# Curved voltage acceleration of a Schottky p-GaN gate

## The statement and its symbols

**The junction.** A titanium nitride gate forms a Schottky contact to a planar p-GaN layer of thickness $d$, permittivity $\varepsilon$ and uniform acceptor density $N_a$. The coordinate $x$ runs from the metal interface at $x=0$ into the p-GaN. The potential $\phi(x)$ is measured from the neutral part of the layer, and the field is $E=-d\phi/dx$. The elementary charge is $q>0$, and the equations are in SI form.

**The sign of the bias.** The voltage $V_s\ge 0$ is applied to the metal relative to the neutral p-GaN. A positive metal pushes holes away from the interface, so $V_s$ is a reverse bias for this junction. Let $V_{bi}>0$ be the band bending at zero bias. With a barrier that does not depend on bias, and no voltage lost in an interfacial layer, the potential at the interface is

$$\phi(0)=\psi=V_s+V_{bi}. \tag{1}$$

**The life law is a premise.** The life $t$ is a fixed quantile of the failure times, such as the median, at constant bias and temperature. It is taken to follow

$$t=t_0\,e^{-\gamma E_m}, \tag{2}$$

where $E_m=E(0)$ is the field in the p-GaN at the metal. The constants $t_0$ and $\gamma>0$ do not depend on bias.

**What is to be shown.** The logarithm of the life, $L=\ln(t/t_0)$, obeys

$$L=-\gamma\sqrt{\frac{2qN_a(V_s+V_b)}{\varepsilon}}=-\gamma K\sqrt U, \tag{3}$$

with the abbreviations

$$K=\sqrt{\frac{2qN_a}{\varepsilon}},\qquad U=V_s+V_b>0 .$$

The offset $V_b$ is independent of bias, and each route fixes its value. The function $L(V_s)$ is strictly convex. A tangent drawn at a high bias $V_h$ therefore gives too short a life at every lower bias. The subscript $h$ marks values at $V_h$.

## Route 1: the field profile, then calculus

**The charge.** In the depletion approximation the layer has two parts. For $0<x<W$ there are no holes and every acceptor is ionised, so the charge density is $\rho=-qN_a$. For $x>W$ the material is neutral and free of field. The width $W$ is an unknown, to be fixed by the bias.

**The first integration.** Gauss's law reads $\varepsilon\,dE/dx=-qN_a$ in the depleted part. No sheet of charge sits at $x=W$, so the field is continuous there and $E(W)=0$. Hence

$$E(x)=\frac{qN_a}{\varepsilon}(W-x),\qquad E_m=\frac{qN_aW}{\varepsilon}. \tag{4}$$

**Which end of the depleted region matters.** By (4) the field is largest at the metal and vanishes at the inner boundary $x=W$. The field in (2) is thus the peak of a triangular profile. The mean field over the depleted region is $E_m/2$, so the same life law written with the mean field would have the coefficient $2\gamma$.

**The second integration.** The potential at the interface is the area of the triangle:

$$\psi=\int_0^W E\,dx=\frac{qN_aW^2}{2\varepsilon},\qquad W=\sqrt{\frac{2\varepsilon\psi}{qN_a}}. \tag{5}$$

Putting this width into (4) gives $E_m=K\sqrt\psi$. With (1) and (2) this is (3), and the offset of this route is

$$V_b=V_{bi},\qquad U=\psi .$$

**Where the square root comes from.** The height $E_m$ and the base $W$ of the triangle are proportional to each other, because its slope is fixed by the doping. The area, which is the voltage, therefore grows as the square of the height. Doubling the peak field takes four times the band bending.

**The slope of the life curve.** Define the local voltage acceleration as $\beta=-dL/dV_s$. Equation (5) can be written $W=2\sqrt U/K$, and differentiating (3) gives

$$\beta=\frac{\gamma K}{2\sqrt U}=\frac{\gamma}{W}. \tag{6}$$

An added volt raises the peak field at the rate $dE_m/dV_s=1/W$. A constant field acceleration $\gamma$ thus produces a voltage acceleration $\beta$ that falls as the bias rises and the depleted region widens.

**The curvature.** A second differentiation gives

$$\frac{d^2L}{dV_s^2}=\frac{\gamma K}{4U^{3/2}}>0. \tag{7}$$

The field is concave in the bias, and the minus sign in the life law turns this into a convex $L$. Life falls with rising bias along a curve that flattens.

**The tangent.** The straight line that touches the curve at $V_h$ is

$$L_{\tan}(V_s)=L_h+\beta_h\,(V_h-V_s). \tag{8}$$

It defines an extrapolated life $t_{\tan}=t_0e^{L_{\tan}}$. By (6), using this line amounts to holding the depletion width at its high-bias value $W_h$. At lower bias the width is smaller than $W_h$, so each volt removed takes away more field than the line allows for.

**The size of the gap.** Let $\Delta=L-L_{\tan}=\ln(t/t_{\tan})$. Taylor's theorem with the remainder in integral form, applied with (7), gives

$$\Delta=\frac{\gamma K}{4}\int_U^{U_h}\frac{y-U}{y^{3/2}}\,dy .$$

An antiderivative of the integrand is $2\sqrt y+2U/\sqrt y$. Its difference between the limits is $2\sqrt{U_h}+2U/\sqrt{U_h}-4\sqrt U$, which equals $2(\sqrt{U_h}-\sqrt U)^2/\sqrt{U_h}$. Therefore

$$\Delta=\beta_h\left(\sqrt{U_h}-\sqrt U\right)^2. \tag{9}$$

This is positive for every $V_s\ne V_h$, so the tangent underestimates the life by the factor $e^{\Delta}$.

**What the correction needs.** In (9) the quantities $\gamma$, $N_a$ and $\varepsilon$ enter through the slope $\beta_h$. That slope and the offset $V_b$ suffice to correct a tangent extrapolation. Moreover $d\Delta/dV_s=\beta_h-\beta$ is negative below $V_h$, so the gap widens steadily as the extrapolation is carried to lower bias.

## Route 2: a balance of pressures, then algebra

**The quantity to be balanced.** This route keeps mobile holes and partly ionised acceptors, and it introduces no depletion width. It equates the electric stress $\varepsilon E^2/2$ to a difference of thermodynamic pressure. The p-GaN is treated as a half-space whose far part is neutral and free of field. Write $V_T=k_BT/q$ for the thermal voltage at temperature $T$, and $u=\phi/V_T$ for the reduced potential.

**The holes.** Let $f$, with $0<f\le1$, be the fraction of acceptors that are ionised in the neutral region. Neutrality sets the hole density there to $fN_a$. The holes form an ideal, nondegenerate gas in equilibrium with that region. A hole at potential $\phi$ has the extra energy $q\phi$, so

$$p=fN_a\,e^{-u}.$$

**The acceptors.** Each acceptor is either neutral or ionised with charge $-q$, independently of the others, and it exchanges holes with the same reservoir. At $u=0$ the two states have the weights $1-f$ and $f$. The potential shifts the energy of the ionised state by $-q\phi$ and leaves the neutral state unchanged. The partition function of one site and its probability of being ionised are then

$$Z=1-f+fe^{u},\qquad \theta=\frac{fe^u}{Z}.$$

The charge density is $\rho=q(p-N_a\theta)$.

**The pressure.** Define $P$ as minus the grand potential per unit volume of holes and acceptors. The ideal gas contributes $k_BTp$, and each acceptor contributes $k_BT\ln Z$:

$$P(u)=k_BTN_a\left[fe^{-u}+\ln Z\right]. \tag{10}$$

A different normalisation of the two weights would add a constant to $P$, which cancels in a pressure difference. Since $d\ln Z/du=\theta$, differentiation gives $dP/d\phi=q(N_a\theta-p)=-\rho$.

**The balance.** The electric force per unit volume, $\rho E$, can now be written in two ways. Gauss's law makes it the gradient of the electric stress, and (10) makes it the gradient of the pressure:

$$\rho E=\frac{d}{dx}\left(\frac{\varepsilon E^2}{2}\right),\qquad \rho E=\frac{dP}{d\phi}\frac{d\phi}{dx}=\frac{dP}{dx}.$$

The difference $\varepsilon E^2/2-P$ is therefore the same at every depth. Far from the metal $E=0$ and $u=0$, while at the metal $E=E_m$ and $u=u_s=\psi/V_T$. Equating the two values gives

$$\frac{\varepsilon E_m^2}{2}=k_BTN_a\,G(u_s),\qquad G(u)=\ln Z-f\left(1-e^{-u}\right). \tag{11}$$

The field at the metal has been found without the profile $\phi(x)$.

**Separating the linear part.** Taking the factor $fe^u$ out of $Z$ splits $G$ into a linear part and a remainder:

$$G(u)=u-(f-\ln f)+r(u),$$

$$r(u)=\ln\left(1+\frac{1-f}{f}e^{-u}\right)+fe^{-u}.$$

The inequality $\ln(1+z)\le z$ bounds the remainder:

$$0<r\le\delta(u),\qquad \delta(u)=\left(\frac{1-f}{f}+f\right)e^{-u}.$$

Equation (11) now becomes

$$E_m=K\sqrt{U+V_T\,r(u_s)},\qquad V_b=V_{bi}-V_T\,(f-\ln f). \tag{12}$$

Dropping $r$ and using (2) gives (3) again, with this new offset.

**What dropping the remainder costs.** For $z\ge0$ one has $\sqrt{U+z}-\sqrt U\le z/(2\sqrt U)$. The change in $L$ caused by dropping $r$ is therefore at most

$$\frac{\gamma K}{2\sqrt U}\,V_T\,\delta(u_s). \tag{13}$$

Both $1/\sqrt U$ and $\delta$ fall with rising bias. If $V_b>0$, the value of (13) at zero bias bounds the error at every reverse bias.

**Why the acceptor density appears and the hole density does not.** As $u$ grows, $\theta$ tends to 1 whatever the value of $f$: the band bending ionises the acceptors that were neutral. The coefficient $K$ accordingly contains the full density $N_a$, and incomplete ionisation moves into the offset $V_b$. Putting the hole density $fN_a$ into $K$ would scale the field at given $U$ wrongly by the factor $\sqrt f$.

**Convexity from chords.** With $r$ dropped, the balance says that the bias is quadratic in the field, $V_s=E_m^2/K^2-V_b$, while $L=-\gamma E_m$ is linear in it. Take two biases $V_1<V_2$ with interface fields $E_1<E_2$. Along the bias axis,

$$\frac{V_s-V_1}{V_2-V_1}=\frac{E_m^2-E_1^2}{E_2^2-E_1^2},$$

so the straight line through the two points of the life curve is

$$L_{\mathrm{ch}}=-\gamma E_1-\gamma\,\frac{E_m^2-E_1^2}{E_1+E_2}.$$

Subtracting this from $L=-\gamma E_m$ and taking out the factor $E_m-E_1$ gives

$$L-L_{\mathrm{ch}}=\gamma\,\frac{(E_m-E_1)(E_m-E_2)}{E_1+E_2}. \tag{14}$$

Between the two biases the product is negative. The curve lies below each of its chords, which is the definition of strict convexity.

**Outside the chord.** For $V_s<V_1$ both factors in (14) are negative and the product is positive. A straight line through two stress points therefore underestimates the life at any bias below both. Letting $E_1$ and $E_2$ merge at $E_h$ turns the chord into the tangent and gives

$$\Delta=\frac{\gamma\,(E_h-E_m)^2}{2E_h}. \tag{15}$$

With $E_m=K\sqrt U$ and $E_h=K\sqrt{U_h}$, this is (9).

**Convexity with the remainder kept.** A bound on a function does not bound its curvature, so the full form (11) needs its own check. There $L$ is a negative constant times $\sqrt{G(u_s)}$, and $u_s$ is linear in the bias. With primes for derivatives with respect to $u$,

$$\left(\sqrt G\right)''=-\frac{D}{4G^{3/2}},\qquad D=G'^2-2GG'' ,$$

so $L$ is strictly convex where $D>0$. The derivatives are

$$G'=\theta-fe^{-u},\qquad G''=\theta(1-\theta)+fe^{-u}.$$

Because $1-\theta\le(1-f)e^{-u}/f$, they obey $G'\ge1-\delta$ and $0<G''\le\delta$. Because $G(0)=0$ and $0<G'<1$ for $u>0$, one also has $0<G<u$. For $\delta<1$ these bounds combine to $D>1-2\delta-2u\delta$. A sufficient condition for convexity is thus

$$2(1+u_s)\,\delta(u_s)<1. \tag{16}$$

The product $(1+u)e^{-u}$ decreases for $u>0$. If (16) holds at zero bias, it holds at every reverse bias.

**Weak band bending can reverse the sign.** For $f=1/10$ and $u_s=2$, the expressions above give $D=$ −0.0216. This is negative, so the life curve is concave there. Convexity in the full model does need a condition on the band bending, such as (16).

## What each route assumes

**Premises common to both.** Both routes use the life law (2), the boundary value (1) and Gauss's law in one dimension. The permittivity and acceptor density are uniform and independent of field. The space charge contains no electrons, donors or charged traps other than the acceptors. It does not change during the stress, so one value of $E_m$ applies for the whole life. The temperature is the same at every bias.

**Premises of Route 1.** The charge density jumps from $-qN_a$ to zero at a sharp boundary. No carrier statistics are used, and the temperature does not enter the electrostatics. The boundary has to lie inside the layer, $W<d$. By (5) this restricts the bias to

$$V_s<\frac{qN_ad^2}{2\varepsilon}-V_{bi}. \tag{17}$$

The width grows with bias, so it suffices to check (17) at $V_h$.

**Premises of Route 2.** The sharp boundary is replaced by equilibrium statistics. The holes are nondegenerate, the acceptors are independent sites with one level, and both share one electrochemical potential up to the interface. The layer is treated as a half-space. The square-root form holds to within (13), and the convexity of the full form is secured by (16).

**Where the routes meet.** They give the same coefficient $K$ and the same function of $U$. Their offsets differ by $V_T(f-\ln f)$, which equals $V_T$ for fully ionised acceptors. In the limit $V_T\to0$ at fixed $f$ and $V_{bi}$, this difference and the term $V_Tr$ both vanish, and (12) reduces to the field of Route 1.

**How much rests on the exponential law.** For a general law $L=H(E_m)$, the chain rule gives

$$\frac{d^2L}{dV_s^2}=\frac{d^2H}{dE_m^2}\left(\frac{dE_m}{dV_s}\right)^2+\frac{dH}{dE_m}\,\frac{d^2E_m}{dV_s^2}.$$

The field $K\sqrt U$ is strictly concave in the bias. Any law with $dH/dE_m<0$ and $d^2H/dE_m^2\ge0$ therefore gives a convex life curve. For (2) the first term is zero, so all the curvature in (7) comes from the electrostatics.

**Junction bias and gate voltage.** Both routes are written for $V_s$. Let the terminal gate voltage $V_G$ set the junction bias through an increasing, twice differentiable function $V_s(V_G)$. Then (6) and (7) give

$$\frac{d^2L}{dV_G^2}=\beta\left[\frac{1}{2U}\left(\frac{dV_s}{dV_G}\right)^2-\frac{d^2V_s}{dV_G^2}\right].$$

If the rest of the gate stack takes a constant voltage, $V_s$ and $V_G$ differ by a constant and every result carries over. For any other division of the voltage, the curve is convex in $V_G$ where the bracket is positive.

## A model gate in numbers

**The parameters.** Consider a model of the titanium nitride gate at 150 °C, where $V_T$ is 36.5 mV. The following values are all assumed, and the results are those of the model:

- acceptor density 3 × 10¹⁸ cm$^{-3}$, with an ionised fraction $f$ of 0.1 in the neutral region;
- relative permittivity 10 and layer thickness 80 nm;
- built-in band bending 1.5 V;
- field acceleration $\gamma$ of 150 nm/V;
- a life of 1000 s at the stress bias $V_h$, which is set to 7 V.

**The conditions.** The limit (17) is 15.9 V, above the stress bias. At zero bias the left side of (16) is 1.0 × 10⁻¹⁵, below 1, and the bound (13) on the error in $L$ is 3.0 × 10⁻¹⁸. The offset $V_b$ is 1.5 V in Route 1 and 1.41 V in Route 2.

**The extrapolation.** In Route 1 the slope $\beta_h$ at the stress bias is 2.68 V$^{-1}$, and it rises to 3.68 V$^{-1}$ at 3 V. The table gives the values of Route 1. Its last column repeats the ratio (15) with the offset of Route 2.

| $V_s$ (V) | $W$ (nm) | $E_m$ (V/nm) | $t$ (s) | $t_{\tan}$ (s) | $t/t_{\tan}$ | $t/t_{\tan}$, Route 2 |
|---|---|---|---|---|---|---|
| 7 | 56.0 | 0.304 | 1000 | 1000 | 1 | 1 |
| 6 | 52.6 | 0.285 | 1.59 × 10⁴ | 1.46 × 10⁴ | 1.09 | 1.09 |
| 5 | 48.9 | 0.266 | 3.05 × 10⁵ | 2.13 × 10⁵ | 1.43 | 1.44 |
| 4 | 45.0 | 0.244 | 7.43 × 10⁶ | 3.11 × 10⁶ | 2.39 | 2.43 |
| 3 | 40.7 | 0.221 | 2.46 × 10⁸ | 4.53 × 10⁷ | 5.42 | 5.61 |

By (14), the chord through the points at 6 V and 7 V underestimates the Route 1 life at 3 V by a factor of 3.88. This is smaller than the factor of 5.42 for the tangent.

**The same gap read as a voltage.** For a target life $t_*>t_h$, put $\Lambda=\ln(t_*/t_h)$. The curve reaches the target where $\sqrt U=\sqrt{U_h}-\Lambda/(\gamma K)$, provided that the right side is at least $\sqrt{V_b}$. The tangent reaches it at $V_{\tan}=V_h-\Lambda/\beta_h$. Squaring the first relation and using (6) gives the bias $V_*$ on the curve:

$$V_*=V_{\tan}+\left(\frac{\Lambda}{\gamma K}\right)^2 .$$

For a target of 3 × 10⁸ s, Route 1 allows a junction bias of 2.95 V, while its tangent allows 2.29 V, which is lower by 0.651 V.

The junction bias $V_s$ is varied in the figure, which shows the Route 1 life of the model gate on a logarithmic axis, together with its tangent at $V_h$ = 7 V and the chord through the points at 6 V and 7 V. Below the stress points both straight lines fall short of the curve, the tangent more than the chord, and the gaps widen as the bias is lowered. The tangent meets the target life of 3 × 10⁸ s at $V_{\tan}$ = 2.29 V, while the curve meets it at $V_*$ = 2.95 V.

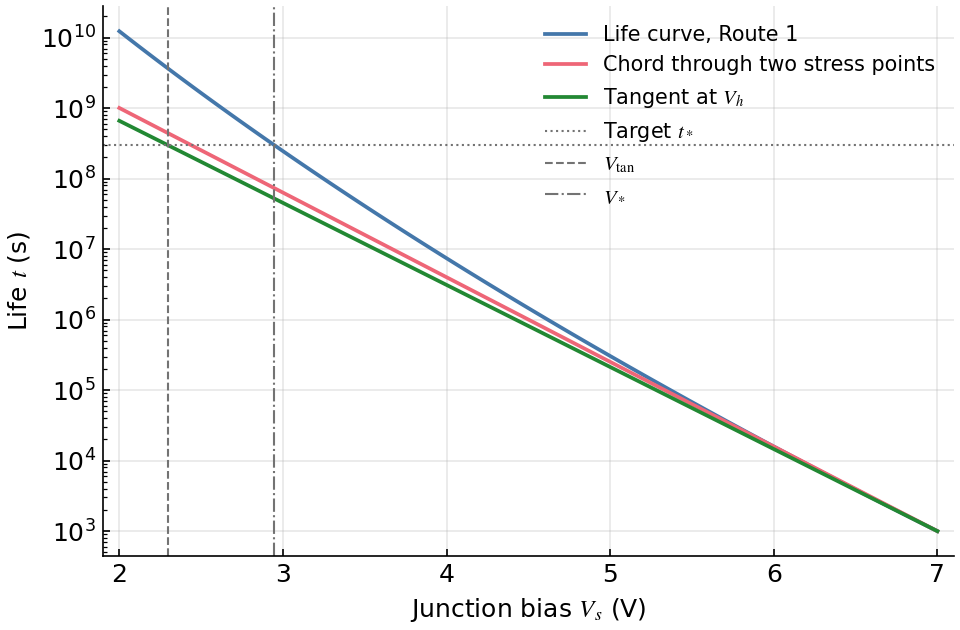

